**Student:** I have a SIMS depth profile of magnesium in GaN, taken on one small pixel, and some depth slices show hardly any counts. What is the lowest Mg concentration such a slice can reveal?

**Lecturer:** It follows from four things: the volume you sputter away, the fraction of its Mg atoms that you count, the background, and the risks of error you permit. Let one slice have analysed area $A$ and depth increment $\Delta z$, so that the consumed volume is $V=A\,\Delta z$. Let $c$ be the number of Mg atoms per volume in the solid, averaged over that slice. The useful yield $\tau$ is the number of counts registered per Mg atom removed. If you record a single isotope, its abundance is a factor inside $\tau$.

These are the premises:

1. Mg atoms sit at random, independently of one another, so the number $M$ in the slice is Poisson distributed with mean $\lambda=cV$.
2. Each removed Mg atom gives one count with probability $\tau$ and none with probability $1-\tau$, independently of the others.
3. Background counts are independent of the Mg counts and Poisson distributed, with a known mean $B$ per slice.

**Student:** I object to the first one. My crystal is what it is. The slice holds some definite number of atoms, not a random one.

**Lecturer:** You want to infer $c$, a property of the layer, from one slice of it. Two slices of the same layer hold different numbers of atoms, and premise 1 describes that spread. We can return to a fixed $M$ once there is a result to compare with.

## From atoms to counts

**Lecturer:** First take the Mg counts alone. To get $n$ of them, the slice must hold $M\ge n$ atoms, of which $n$ are counted:

$$P(n)=\sum_{M=n}^{\infty}e^{-\lambda}\frac{\lambda^M}{M!}\,\frac{M!}{n!\,(M-n)!}\,\tau^n(1-\tau)^{M-n}.$$

Cancel $M!$ and set $j=M-n$:

$$P(n)=e^{-\lambda}\frac{(\tau\lambda)^n}{n!}\sum_{j=0}^{\infty}\frac{[(1-\tau)\lambda]^j}{j!}=e^{-\lambda}\frac{(\tau\lambda)^n}{n!}\,e^{(1-\tau)\lambda}=e^{-\tau\lambda}\frac{(\tau\lambda)^n}{n!}.$$

The Mg counts are therefore Poisson distributed with mean

$$S=\tau\lambda=\tau c A\,\Delta z .$$

**Student:** And the background simply adds?

**Lecturer:** The means add, and the distribution keeps its form. For a total of $N=n$ counts, sum over the number $k$ that came from background:

$$P(N=n)=\sum_{k=0}^{n}e^{-B}\frac{B^k}{k!}\,e^{-S}\frac{S^{n-k}}{(n-k)!}=\frac{e^{-(B+S)}}{n!}\sum_{k=0}^{n}\frac{n!}{k!\,(n-k)!}B^kS^{n-k}.$$

By the binomial theorem the last sum is $(B+S)^n$. So $N$ is Poisson distributed with mean $\mu=B+S$.

We also need its variance. Since

$$\langle N(N-1)\rangle=\sum_{n\ge2}e^{-\mu}\frac{\mu^n}{(n-2)!}=\mu^2,$$

the variance is $\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2=\mu^2+\mu-\mu^2=\mu$.

## What "detectable" means

**Student:** Then I'd call Mg detectable when $S$ exceeds the noise $\sqrt B$.

**Lecturer:** That fixes neither of the two errors you can make. You can announce Mg where there is none, a false positive. You can also miss Mg that is there, a false negative. Choose a threshold first: announce Mg when $N$ exceeds $T=B+L$. The threshold controls the false positives. The detection limit is then the mean signal $S_D$ at which the risk of a miss has fallen to its permitted value. Let both permitted risks be $\alpha=$ 0.05.

**Student:** So there are two different numbers, $L$ and $S_D$?

**Lecturer:** Yes. $L$ is compared with a measured net count. $S_D$ is a true mean signal, stated before the measurement. Suppose the true signal were equal to $L$. The mean count would then lie at the threshold, and under a symmetric distribution you would miss the Mg half the time.

To get a closed formula, add a fourth premise:

4. The Poisson distribution of mean $\mu$ is replaced by a normal distribution of mean $\mu$ and variance $\mu$, and $T$ may take any real value.

**Student:** What entitles you to that?

**Lecturer:** A Poisson variable of whole-number mean $m$ is a sum of $m$ independent Poisson variables of mean 1. By the central limit theorem its standardised form tends to the normal one as $m$ grows. For a finite background, premise 4 remains an approximation, and we'll compute the actual risks at the end.

Define the upper tail of the standard normal distribution,

$$Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-t^2/2}\,dt ,\qquad Q(z)=\alpha .$$

$Q$ decreases steadily, so $z$ is unique. For our $\alpha$ it is $z=$ 1.645.

Without Mg, the mean and the variance are both $B$. For $B>0$ the false-positive condition reads

$$Q\!\left(\frac{L}{\sqrt B}\right)=\alpha\quad\Rightarrow\quad L=z\sqrt B .$$

With Mg, the mean and the variance are both $B+S$. A miss means $N\le B+L$, and by the symmetry of the normal distribution its probability is

$$P_{\rm miss}=Q\!\left(\frac{S-L}{\sqrt{B+S}}\right).$$

Setting this equal to $\alpha$ at $S=S_D$ gives

$$S_D-z\sqrt B=z\sqrt{B+S_D}.$$

**Student:** The unknown is on both sides. Couldn't you use $\sqrt B$ on the right and be done?

**Lecturer:** You would lose a term, the one that matters most when $B$ is small. The equation can be solved as it stands. Square it:

$$S_D^2-2z\sqrt B\,S_D+z^2B=z^2B+z^2S_D .$$

The terms $z^2B$ cancel, which leaves

$$S_D\left(S_D-2z\sqrt B-z^2\right)=0 .$$

**Student:** Squaring can create false roots.

**Lecturer:** It has created one. At $S_D=0$ the unsquared equation would read $-z\sqrt B=z\sqrt B$, which is false for $B>0$. For the other root, the left side is $z^2+z\sqrt B=z(z+\sqrt B)$. On the right,

$$z\sqrt{B+2z\sqrt B+z^2}=z\sqrt{(\sqrt B+z)^2}=z(\sqrt B+z),$$

which agrees. Hence

$$S_D=z^2+2z\sqrt B .$$

**Student:** Does more Mg than that always help? A larger signal also has a larger variance.

**Lecturer:** Differentiate the argument of $Q$ in the miss probability:

$$\frac{d}{dS}\,\frac{S-L}{\sqrt{B+S}}=\frac{(B+S)-\tfrac12(S-L)}{(B+S)^{3/2}}=\frac{B+\tfrac12S+\tfrac12L}{(B+S)^{3/2}}>0 .$$

The argument grows with $S$, so $Q$ falls. Every signal above $S_D$ is missed with a probability below $\alpha$.

Now turn counts into concentration with $S=\tau cA\,\Delta z$:

$$\boxed{\,c_{\min}=\frac{z^2+2z\sqrt B}{\tau A\,\Delta z}\,}$$

The coefficients are $z^2=$ 2.71 and $2z=$ 3.29.

## The case without background

**Student:** Then for $B=0$ I put in zero and get 2.71 counts.

**Lecturer:** That is what premise 4 gives, but the distribution near zero counts is far from a bell curve. Drop premise 4 and use the Poisson distribution itself. With $B=0$ and no Mg, $N=0$ with certainty. Announcing Mg at the first count therefore produces no false positives, and a higher threshold would increase the misses. A miss now means zero counts:

$$P(N=0)=e^{-S}=\alpha\quad\Rightarrow\quad S_0=\ln\frac1\alpha .$$

This is 3.00 counts. At your value of 2.71 counts, the risk of a miss would be 6.7%, above the permitted 5%.

**Student:** My slice has already been measured, and it gave zero counts. A risk of missing something is no use to me now.

**Lecturer:** Then you want an upper limit, which is a different statement. After $n$ counts with $B=0$, define the limit $S_u(n)$ by

$$P(N\le n;\,S_u)=\sum_{k=0}^{n}e^{-S_u}\frac{S_u^k}{k!}=\alpha .$$

For $n=0$ this is $e^{-S_u}=\alpha$, the same equation as before. So

$$c_u=\frac{\ln(1/\alpha)}{\tau A\,\Delta z}$$

is the zero-count upper limit at 95% confidence.

**Student:** Does that mean the true concentration lies below it with 95% probability?

**Lecturer:** No. The confidence belongs to the procedure. Whatever the true $S$ is, the limit falls below it with a probability of less than $\alpha$. Here is the proof. The derivative of the sum telescopes:

$$\frac{d}{dS}\sum_{k=0}^{n}e^{-S}\frac{S^k}{k!}=-e^{-S}\frac{S^n}{n!}<0\qquad(S>0).$$

The cumulative probability thus decreases with $S$. The limit is too low, $S_u(n)<S$, precisely when $P(N\le n;S)<\alpha$. If any $n$ satisfy this, let $m$ be the largest. The procedure then fails for the outcomes $0,1,\dots,m$, whose total probability is $P(N\le m;S)<\alpha$. If no $n$ satisfies it, the procedure does not fail.

**Student:** And my definite number of atoms? You promised.

**Lecturer:** Fix $M$ and keep $B=0$. The probability of zero counts becomes $(1-\tau)^M$. Because $\ln(1-\tau)\le-\tau$, we have $(1-\tau)^M\le e^{-\tau M}$. If the slice holds $M\ge S_0/\tau$ atoms, the risk of a miss is therefore at most $\alpha$. The zero-background limit also holds for your definite number of atoms.

## Volume, not patience

**Student:** Suppose I sputter more slowly and count each slice for longer. Surely that lowers the limit?

**Lecturer:** Look at the mean signal, $S=\tau cA\,\Delta z$. It contains no time. At fixed $\tau$, slower sputtering spreads the same Mg counts over a longer interval. Let the background arrive at a steady mean rate $r$ and let the surface recede at speed $v$. A slice then takes the time $\Delta z/v$, and

$$B=\frac{r\,\Delta z}{v}.$$

With $r$ and $\tau$ fixed, a smaller $v$ raises $B$ and hence $c_{\min}$.

**Student:** Then I take thicker slices. Twice the thickness, half the limit.

**Lecturer:** Insert this $B$ into the boxed formula:

$$c_{\min}(\Delta z)=\frac{z^2}{\tau A\,\Delta z}+\frac{2z}{\tau A}\sqrt{\frac{r}{v\,\Delta z}} .$$

Doubling $\Delta z$ multiplies the first term by $1/2$ and the second by $1/\sqrt2$. For $B>0$ the limit therefore falls by a factor between $\sqrt2$ and 2. The two terms are equal when $z^2=2z\sqrt B$, that is, at $B=z^2/4$, or 0.676 counts. Above this background the second term is the larger one.

**Student:** What do I give up?

**Lecturer:** Depth resolution. The count depends on the total Mg content of the slice, so $c_{\min}$ refers to the mean concentration over $\Delta z$. A thin Mg-rich sheet and a uniform slice with the same total give the same distribution of counts if $\tau$ is the same for both.

**Student:** And where do I get $\tau$?

**Lecturer:** From a GaN reference layer of known Mg concentration $c_{\rm ref}$, measured under the same conditions. Solve the mean count for the yield:

$$\tau=\frac{\langle N_{\rm ref}\rangle-B_{\rm ref}}{c_{\rm ref}V_{\rm ref}} .$$

At fixed $B$ and $V$, a doubled useful yield halves $c_{\min}$.

## One pixel of Mg in GaN

**Student:** Let's do my pixel. It is a square with a side of 10 µm, and each slice is 10 nm thick.

**Lecturer:** The consumed volume is

$$V=A\,\Delta z ,$$

which is 1.00 × 10⁻¹² cm³. For the Mg signal I take an assumed useful yield $\tau=$ 0.001 and an assumed known background of $B=$ 4 counts per slice. The concentrations below belong to this model of your measurement.

The threshold lies $L=z\sqrt B=$ 3.29 counts above the background, at $T=$ 7.29. The detection limit in counts is

$$S_D=z^2+2z\sqrt B ,$$

or 9.28 counts. Dividing by $\tau V$ gives $c_{\min}=$ 9.28 × 10¹⁵ cm⁻³. At this concentration the slice holds a mean of 9280 Mg atoms.

**Student:** Counts are whole numbers. I can't count up to 7.29.

**Lecturer:** In practice the threshold means that you announce Mg at 8 or more counts. The Poisson distribution then gives the actual risks. With no Mg,

$$P(N\ge8;B)=1-\sum_{k=0}^{7}e^{-B}\frac{B^k}{k!},$$

which is 5.11%. At $S=S_D$, the probability of 7 or fewer counts is 4.65%. The first risk is slightly above the permitted 5%, and the second is below it.

**Student:** Slightly above is still above.

**Lecturer:** Then raise the threshold to 9 counts. The false-positive risk drops to 2.14%, and 9 is the smallest whole number that meets your condition. The new detection limit $S_P$ follows from

$$\sum_{k=0}^{8}e^{-(B+S_P)}\frac{(B+S_P)^k}{k!}=\alpha .$$

The numerical root is $S_P=$ 10.4 counts. Here are the results side by side, all for the same volume and yield:

| Rule | Announce Mg at | Mean signal (counts) | Concentration (cm⁻³) |
|---|---|---|---|
| Normal formula, $B=$ 4 | 8 counts | 9.28 | 9.28 × 10¹⁵ |
| Poisson rule, $B=$ 4 | 9 counts | 10.4 | 1.04 × 10¹⁶ |
| Poisson rule, $B=0$ | 1 count | 3.00 | 3.00 × 10¹⁵ |

**Student:** So if the background really were zero and a slice gave no counts, I would report the last line?

**Lecturer:** Yes, as an upper limit: $c<$ 3.00 × 10¹⁵ cm⁻³ at 95% confidence. With the background of 4 counts, and both risks held to 5% or less, the detection limit to state before the measurement is 1.04 × 10¹⁶ cm⁻³.

The risk of a miss falls as the Mg concentration rises, and without background it reaches the permitted 5% at a much lower concentration than with 4 background counts. With that background, raising the threshold from 8 to 9 counts shifts the crossing to a higher concentration. The curves show the Poisson probability of staying below each threshold, for a slice volume of 1.00 × 10⁻¹² cm³ and a useful yield of 0.001.

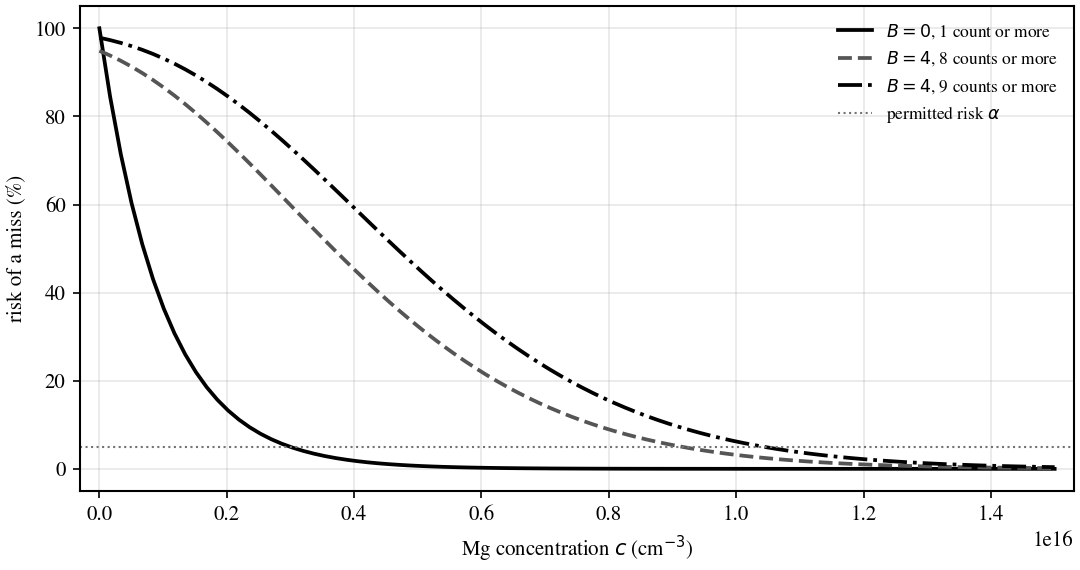

